Dear colleague,

Two 1s–2s frequencies, from hydrogen isotopes of known mass ratio, determine both the fine-structure constant $\alpha$ and the nuclear mass. Take these data, made for the exercise from the model below:

| Nuclear mass | Frequency (MHz) |
|---|---|
| $M$ | $\nu_A$ = 2466067810 |
| $\rho M$, with $\rho$ = 2 | $\nu_B$ = 2466739696 |

Each has an independent standard error $\sigma$ = 1 MHz. Treat $\rho$ and $\nu_e=mc^2/h$ = 1.2355899655 × 10¹⁴ MHz, with $m$ the electron mass, as errorless.

**The model.** I take a point nucleus, omit its spin and radiative corrections, and work to first order in $x=m/M$. With $\hbar=c=1$, $a=Z\alpha$ and $V=-a/r$, the Dirac Hamiltonian $\boldsymbol\alpha\cdot\mathbf p+\beta m+V$ is perturbed by the nuclear kinetic energy and the Breit interaction:

$$H_M=\frac{p^2}{2M}-\frac{a}{2Mr}\left[\boldsymbol\alpha+(\boldsymbol\alpha\cdot\hat{\mathbf r})\hat{\mathbf r}\right]\cdot\mathbf p .$$

Write a normalised bound state of energy $E$ as $r^{-1}(G\Omega_\kappa,\,iF\Omega_{-\kappa})$, with spherical spinors obeying $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}$. The real pair $(G,F)$ is an eigenvector of

$$H_r=\begin{pmatrix}m+V&-\partial_r+\kappa/r\\ \partial_r+\kappa/r&V-m\end{pmatrix}.$$

I require $\sqrt{\kappa^2-a^2}>1/2$, so that $\langle p^2\rangle$ converges.

**The recoil shift.** With $T=E-\beta m-V$, the Dirac equation gives $\langle p^2\rangle=\langle T^2\rangle$, $\langle V\boldsymbol\alpha\cdot\mathbf p\rangle=\langle VT\rangle$ and

$$\langle V(\boldsymbol\alpha\cdot\hat{\mathbf r})\,\hat{\mathbf r}\cdot\mathbf p\rangle=\int_0^\infty V(FG'-GF')\,dr=\langle VT\rangle+2\kappa a\int_0^\infty\frac{GF}{r^2}\,dr .$$

Adding the three,

$$2M\langle H_M\rangle=\langle(E-\beta m)^2\rangle-a\int_0^\infty\frac{a(G^2+F^2)-2\kappa GF}{r^2}\,dr .$$

The last integral is $\langle[\partial_r,H_r]\rangle$. In an eigenstate it reduces to a boundary term proportional to $FG'-GF'$, which vanishes at both ends. Since $E\propto m$, the Hellmann–Feynman theorem gives $\langle\beta\rangle=E/m$. Hence, with $W=E-m$ and without expansion in $a$,

$$\langle H_M\rangle=\frac{m^2-E^2}{2M}=-\frac mM W-\frac{W^2}{2M}.$$

The first term is the reduced-mass scaling of $W$. To leading order $W=-ma^2/(2n^2)$, with $n$ the principal quantum number, so the second is $-m^2a^4/(8Mn^4)$, independent of $j$ at that order.

**The inversion.** For $Z=1$ the Dirac energies $E/m$ of 1s and 2s are $\epsilon_1=\sqrt{1-\alpha^2}$ and $\epsilon_2=\sqrt{(1+\epsilon_1)/2}$. With $\nu_\infty=\nu_e(\epsilon_2-\epsilon_1)$ and $s=(\epsilon_1+\epsilon_2)/2$,

$$\nu_A=\nu_\infty(1-xs),\qquad \nu_B=\nu_\infty(1-xs/\rho).$$

Eliminate $xs$, then insert $\epsilon_1=2\epsilon_2^2-1$ into the definition of $\nu_\infty$ and take the positive root:

$$\nu_\infty=\frac{\rho\nu_B-\nu_A}{\rho-1},\qquad \epsilon_2=\frac{1+\sqrt{9-8\nu_\infty/\nu_e}}4,$$

$$\alpha=2\epsilon_2\sqrt{1-\epsilon_2^2},\qquad x=\frac{1-\nu_A/\nu_\infty}{s}.$$

Your data give the model's parameters $1/\alpha$ = 137.03599916 and $M/m$ = 1836.153.

**The errors.** To leading order in $\alpha^2$, $\nu_\infty=3\alpha^2\nu_e/8$ and $x=\rho(\nu_B-\nu_A)/[(\rho-1)\nu_\infty]$. Differentiating, and keeping the leading order in $x$,

$$\frac{\delta\alpha}{\alpha}=\frac{\rho\,\delta\nu_B-\delta\nu_A}{2(\rho-1)\nu_\infty},\qquad \frac{\delta x}{x}=\frac{\delta\nu_B-\delta\nu_A}{\nu_B-\nu_A}.$$

Independent errors add in quadrature:

$$\frac{\sigma_\alpha}{\alpha}=\frac{\sigma\sqrt{\rho^2+1}}{2(\rho-1)\nu_\infty},\qquad \frac{\sigma_x}{x}=\frac{\sqrt2\,\sigma}{\nu_B-\nu_A}.$$

The standard errors are therefore 6 × 10⁻⁸ in $1/\alpha$ and 0.004 in $M/m$. Averaging $\delta\alpha\,\delta x$ gives the correlation coefficient $(\rho+1)/\sqrt{2(\rho^2+1)}$ = 0.949.

If you fitted with first-order reduced-mass scaling alone, dropping $-W^2/(2M)$, you would replace $s$ by 1. Your $\alpha$ would be unchanged, but $x$ would come out low by the fraction $1-s\simeq5\alpha^2/16$ = 1.66 × 10⁻⁵, which is 7.9 standard errors.

The relative standard error $\sigma_x/x$ is plotted beside this bias as a function of $\rho$, with $\nu_B-\nu_A=\nu_\infty xs(1-1/\rho)$, $\sigma$ = 1 MHz, and $\alpha$ and $x$ held at their fitted values. It falls towards 1.05 × 10⁻⁶ as the second nucleus grows heavier, while the bias does not depend on $\rho$. The bias exceeds one standard error for any $\rho$ above 1.07.

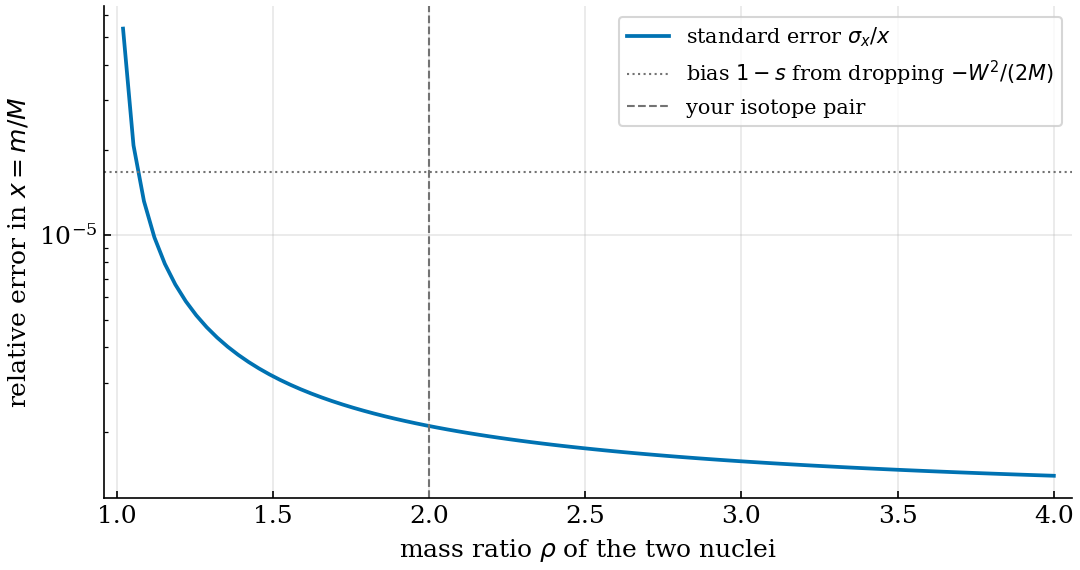

